# Alloy composition from two oscillation frequencies

When a crystal grows one monolayer at a time, the specular intensity in reflection high-energy electron diffraction repeats once per monolayer, and its frequency counts the cations being incorporated. Two such frequencies, $f_A$ for a binary compound AC and $f_t$ for the alloy $\mathrm{A}_{1-x}\mathrm{B}_x\mathrm{C}$, determine the composition $x$. We derive the relation for a surface with two exposed levels, and its error for readings that take two values each. Both results are then compared with their general forms.

## The two-level surface

The experiment consists of two runs. In the first, the cation A is supplied alone, with flux $J_A$ (atoms per unit area and time). In the second, a flux $J_B$ of the cation B is added. The model has four premises.

1. **Sites.** A monolayer is one plane of cations together with its plane of C atoms. It has height $d$ and $N_s$ cation sites per unit area. Binary and alloy grow coherently on the same substrate, so $N_s$ is the same in both runs.
2. **Fluxes.** The fluxes are constant, and $J_A$ is the same in both runs. Every arriving cation sticks and none desorbs. The species C is supplied in excess, so the cations set the growth rate.
3. **Levels.** Each monolayer is completed before the next begins. At most two levels are exposed at any time.
4. **Scattering.** Scattering is kinematic. The topmost cell of each column scatters with amplitude $F_A$ or $F_B$, according to its cation, and the species are distributed at random, independently of height. The specular amplitude is the coherent average over an area containing many islands.

Let $\theta_A$ and $\theta_B$ be the fractions of the sites in the growing layer that hold A and B. In the alloy run, premises 1 to 3 give

$$
\frac{d\theta_A}{dt}=\frac{J_A}{N_s},\qquad \frac{d\theta_B}{dt}=\frac{J_B}{N_s}. \tag{1}
$$

Both fractions start from zero and grow linearly until the coverage $\theta=\theta_A+\theta_B$ reaches 1, when the next layer starts. The numbers of monolayers completed per unit time in the two runs are therefore

$$
f_A=\frac{J_A}{N_s},\qquad f_t=\frac{J_A+J_B}{N_s}. \tag{2}
$$

At every stage of filling, the fraction of B among the cations of the layer is $x=\theta_B/\theta=J_B/(J_A+J_B)$. Hence $1-x=J_A/(J_A+J_B)$, and Eq. (2) gives

$$
\boxed{\,x=1-\frac{f_A}{f_t}\,} \tag{3}
$$

The site density has cancelled, and neither flux needs to be known separately.

## The diffracted intensity

It remains to show that the rates in Eq. (2) are the frequencies of the diffracted signal. Electrons of wave number $k$, reflected specularly at the glancing angle $\vartheta$, transfer the wave vector $2k\sin\vartheta$ along the surface normal. Waves from adjacent levels then differ in phase by

$$
\varphi=2kd\sin\vartheta .
$$

Set $t=0$ at the completion of a monolayer of the material under study, so that both exposed levels have the same composition. With $f$ standing for either rate, write $ft=\ell+\theta$, where the integer $\ell$ counts the layers completed since then and $0\le\theta<1$. A fraction $1-\theta$ of the surface lies at level $\ell$ and a fraction $\theta$ at level $\ell+1$. The specular amplitude is

$$
\Psi=\bar F\,e^{-i\ell\varphi}\left[(1-\theta)+\theta e^{-i\varphi}\right],\qquad \bar F=(1-x)F_A+xF_B , \tag{4}
$$

with $x=0$ in the binary run. We take $\bar F\neq0$ and put $I_0=|\bar F|^2$. The squared modulus of the bracket is $(1-\theta)^2+\theta^2+2\theta(1-\theta)\cos\varphi$, so

$$
\frac{I}{I_0}=1-4\theta(1-\theta)\sin^2\frac{\varphi}{2}. \tag{5}
$$

The layer index has dropped out. Provided $\varphi$ is not a multiple of $2\pi$, the intensity is a chain of identical parabolic arcs. It equals $I_0$ at each completed layer and falls to $I_0\cos^2(\varphi/2)$ at half coverage. At the antiphase condition $\varphi=\pi$ it reduces to $I_0(1-2\theta)^2$, and the minima are zeros.

On the unit interval, $\theta(1-\theta)=\tfrac16-\pi^{-2}\sum_{j\ge1}j^{-2}\cos 2\pi j\theta$. The signal thus has the Fourier series

$$
\frac{I(t)}{I_0}=1-\frac23\sin^2\frac{\varphi}{2}+\frac{4}{\pi^2}\sin^2\frac{\varphi}{2}\sum_{j=1}^{\infty}\frac{\cos(2\pi jft)}{j^2}. \tag{6}
$$

Its fundamental frequency is the layer rate $f$, and its minima fall at $t=(\ell+\tfrac12)/f$. The scattering amplitudes set the scale of the signal and the phase $\varphi$ sets its contrast, but neither moves the minima. Equation (3) therefore holds for the observed frequencies even if the two runs differ in brightness, glancing angle or monolayer height.

## Any number of levels

Premise 3 can be weakened. Let the crystal consist of filled columns, without vacancies or overhangs, and let $p_\ell(t)$ be the fraction of the surface exposed at level $\ell$, with $\sum_\ell p_\ell=1$. The mean height in monolayers and the specular amplitude are

$$
\bar h=\sum_\ell \ell\,p_\ell,\qquad \Psi=\bar F\sum_\ell p_\ell\,e^{-i\ell\varphi}.
$$

Conservation of cations gives $d\bar h/dt=J/N_s$, where $J$ is the total cation flux. Suppose that after a time $T$ the height distribution repeats one level higher:

$$
p_{\ell+1}(t+T)=p_\ell(t). \tag{7}
$$

Shifting the summation index gives $\Psi(t+T)=e^{-i\varphi}\Psi(t)$, so the intensity repeats after $T$. The same shift gives $\bar h(t+T)=\bar h(t)+1$, so $1/T=J/N_s$.

If the intensity has one minimum per cycle, counting minima again yields the rates of Eq. (2), and Eq. (3) follows under premises 1, 2 and 4 together with Eq. (7). The two-level surface is the special case $p_\ell=1-\theta$, $p_{\ell+1}=\theta$. 

## The error of the composition

### First-order propagation

Let the readings be $\hat f_A=f_A+\delta f_A$ and $\hat f_t=f_t+\delta f_t$. Their errors have zero mean and standard deviations $\sigma_A$ and $\sigma_t$. The estimate of the composition is $\hat x=1-\hat f_A/\hat f_t$, and we abbreviate the relative errors as

$$
u=\frac{\sigma_A}{f_A},\qquad v=\frac{\sigma_t}{f_t}.
$$

From Eq. (3), $\partial x/\partial f_A=-(1-x)/f_A$ and $\partial x/\partial f_t=(1-x)/f_t$. To first order in the errors,

$$
\hat x-x=(1-x)\left(\frac{\delta f_t}{f_t}-\frac{\delta f_A}{f_A}\right).
$$

Squaring and averaging gives $\sigma_x^2=(1-x)^2(u^2+v^2-2\kappa uv)$, where $\kappa$ is the correlation coefficient of the two errors. An error that multiplies both readings by the same factor, such as a wrong clock rate, has $\kappa=1$ and $u=v$ and cancels. For independent errors $\kappa=0$, and

$$
\boxed{\,\sigma_x=(1-x)\sqrt{\left(\frac{\sigma_A}{f_A}\right)^2+\left(\frac{\sigma_t}{f_t}\right)^2}\,} \tag{8}
$$

The prefactor arises because the frequency ratio measures $1-x$, the fraction of A. Calibrating the other binary, with rate $f_B=J_B/N_s$, would give $x=f_B/f_t$, and the same steps would give the prefactor $x$. At equal relative errors, AC is thus the better reference of the two when $x>\tfrac12$.

### A model with four outcomes

The smallest error distribution with zero mean and a prescribed variance has two values. Take

$$
\hat f_A=f_A(1+su),\qquad \hat f_t=f_t(1+s'v),
$$

where $s$ and $s'$ are independent signs, each $\pm1$ with equal probability, and $0<u,v<1$. The standard deviations of the readings are $\sigma_A$ and $\sigma_t$, as required. The estimate takes four equally likely values,

$$
\hat x=1-(1-x)\frac{1+su}{1+s'v}. \tag{9}
$$

Averages over the two signs factorise, and the four that we need are

$$
\langle 1+su\rangle=1,\qquad \langle(1+su)^2\rangle=1+u^2,
$$

$$
\left\langle\frac{1}{1+s'v}\right\rangle=\frac{1}{1-v^2},\qquad \left\langle\frac{1}{(1+s'v)^2}\right\rangle=\frac{1+v^2}{(1-v^2)^2}.
$$

Without any expansion, the bias $b=\langle\hat x\rangle-x$ and the standard deviation $\sigma_4$ of the four outcomes are

$$
b=-(1-x)\frac{v^2}{1-v^2},\qquad \sigma_4=(1-x)\frac{\sqrt{u^2+v^2+u^2v^2}}{1-v^2}. \tag{10}
$$

The bias is negative and of second order. It comes from the reading in the denominator: a low value of $\hat f_t$ raises the ratio by more than an equally high value lowers it. Dividing $\sigma_4$ by Eq. (8) gives

$$
\frac{\sigma_4}{\sigma_x}=\frac{1}{1-v^2}\sqrt{1+\frac{u^2v^2}{u^2+v^2}}=1+v^2+\frac{u^2v^2}{2(u^2+v^2)}+\dots \tag{11}
$$

In this model Eq. (8) underestimates the spread by a relative amount of second order in the errors. The two expressions coincide as $v\to0$ at any $u$, because the estimate is linear in $\hat f_A$.

### A changed flux or site density

Suppose that the alloy run has flux $J_A'$ and site density $N_s'$, while the binary run has $J_A$ and $N_s$. The true fraction of A is then $1-x=J_A'/(N_s'f_t)$. Define $\delta$ by $1+\delta=(J_A'/J_A)(N_s/N_s')$. For error-free readings $1-x=(1+\delta)(1-\hat x)$, that is,

$$
\hat x-x=(1-\hat x)\,\delta . \tag{12}
$$

This shift is systematic and is not contained in Eq. (8). It equals the first-order statistical error, evaluated at $\hat x$, when $|\delta|=\sqrt{u^2+v^2}$.

## Numbers for an AlGaAs mirror layer

Take A = Ga, B = Al and C = As. We represent $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$ by a model zinc-blende crystal growing along [001], with an assumed lattice parameter $a$ = 0.56 nm at all compositions. Then $d=a/2$ = 0.280 nm and $N_s=2/a^2$ = 6.38 × 10¹⁴ cm⁻².

Each rate is read as $f=m/D$ from the duration $D$ of $m$ complete periods between two minima. Each minimum is located with an independent, assumed timing error $\sigma_\tau$ = 0.1 s. The duration then has standard deviation $\sqrt2\,\sigma_\tau$, and to first order the relative error of the rate is $\sqrt2\,\sigma_\tau/D$. The counts and durations below are illustrative readings.

| Run | $m$ | $D$ (s) | Rate (monolayers/s) | Relative error (%) |
|---|---|---|---|---|
| GaAs | 10 | 50 | 0.200 | 0.283 |
| AlGaAs | 20 | 20 | 1 | 0.707 |

By Eq. (2), the model's fluxes are $J_A$ = 1.28 × 10¹⁴ cm⁻² s⁻¹ and $J_B$ = 5.10 × 10¹⁴ cm⁻² s⁻¹. Equations (3) and (8) give

$x$ = 0.8000 ± 0.0015.

The alloy reading contributes 86 % of the variance, because it spans the shorter time. An AlAs reference with the same relative error as the GaAs reference would give a standard deviation of 0.0061, larger by a factor of 4.0. An assumed rise of 1 % in the Ga flux between the runs would, by Eq. (12), make the estimate too high by 0.0020, which exceeds the statistical error.

For the four-outcome model, take the tabulated rates as the true ones. Equation (9) then gives:

| | $s'=+1$ | $s'=-1$ |
|---|---|---|
| $s=+1$ | 0.80084 | 0.79801 |
| $s=-1$ | 0.80197 | 0.79915 |

The next table compares Eq. (10) with Eq. (8), first for these errors and then with both $u$ and $v$ enlarged by a common factor.

| Factor | $\sigma_x$, Eq. (8) | $\sigma_4$, Eq. (10) | $\sigma_4/\sigma_x-1$ | Bias $b$ |
|---|---|---|---|---|
| 1 | 0.0015232 | 0.0015232 | 5.3 × 10⁻⁵ | −1.0 × 10⁻⁵ |
| 10 | 0.015232 | 0.015313 | 0.0054 | −0.0010 |
| 30 | 0.045695 | 0.047996 | 0.050 | −0.0094 |

In the first row the two standard deviations differ by less than one part in ten thousand, and the bias is less than a hundredth of either. In the last row, where $v$ is 21 %, they still differ by less than a tenth.

The plot below follows $\sigma_x$, $\sigma_4$ and $|b|$ at fixed $x$ = 0.80 as a common factor enlarges both relative errors, starting from $u$ = 0.283 % and $v$ = 0.707 %. The two standard deviations stay close up to the last row of the table, beyond which $\sigma_4$ rises increasingly above the first-order line. The bias starts far below both, but it grows at first as the square of the factor and becomes comparable to them when $v$ is no longer small.

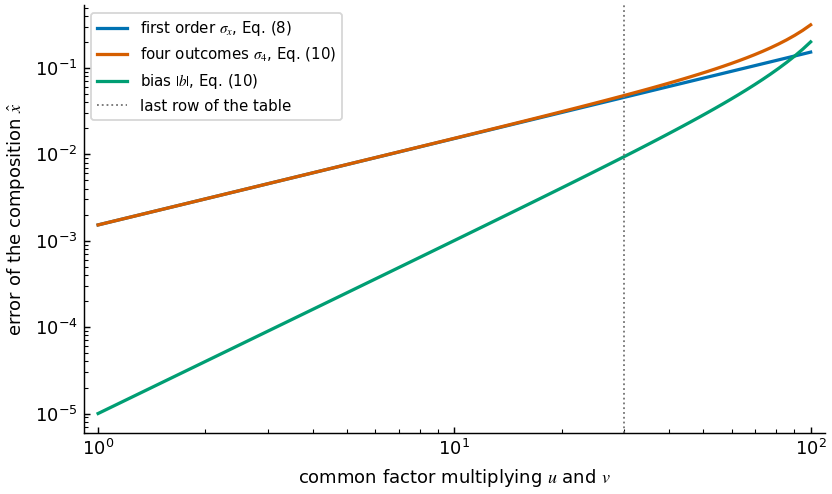

### Consequence for the mirror

Consider a Bragg mirror for the vacuum wavelength $\lambda_0$ = 980 nm, made of alternating binary and alloy layers, each of optical thickness $\lambda_0/4$. Assume a linear refractive index $n=(1-x)n_A+xn_B$, with assumed end values $n_A$ = 3.5 and $n_B$ = 3.0. The model alloy then has $n$ = 3.10. Its quarter-wave layer is 79.0 nm thick and grows in $t_q=\lambda_0/(4ndf_t)$ = 282 s.

The index step between the layers is $n_A-n=x(n_A-n_B)$ = 0.400. Its relative error is $\sigma_x/x$ = 0.19 %.

The optical thickness of the alloy layer, $\Lambda=n\,d\,f_t\,t_q$, contains both $x$ and $f_t$, whose estimates share a reading. Eliminating $x$ with Eq. (3) expresses it through the two independent rates:

$$
\Lambda=d\,t_q\left[n_Bf_t+(n_A-n_B)f_A\right].
$$

This is linear in the rates. At fixed $t_q$, the optical thickness inferred from the readings therefore has, without expansion, the relative standard deviation

$$
\frac{\sigma_\Lambda}{\Lambda}=\frac{1}{n}\sqrt{n_B^2v^2+(n_A-n_B)^2(1-x)^2u^2}. \tag{13}
$$

For the model mirror this is 0.68 %, or 1.7 nm out of 245 nm. The GaAs reading supplies less than a thousandth of this variance, so the error of the optical thickness is set by the timing of the alloy oscillation.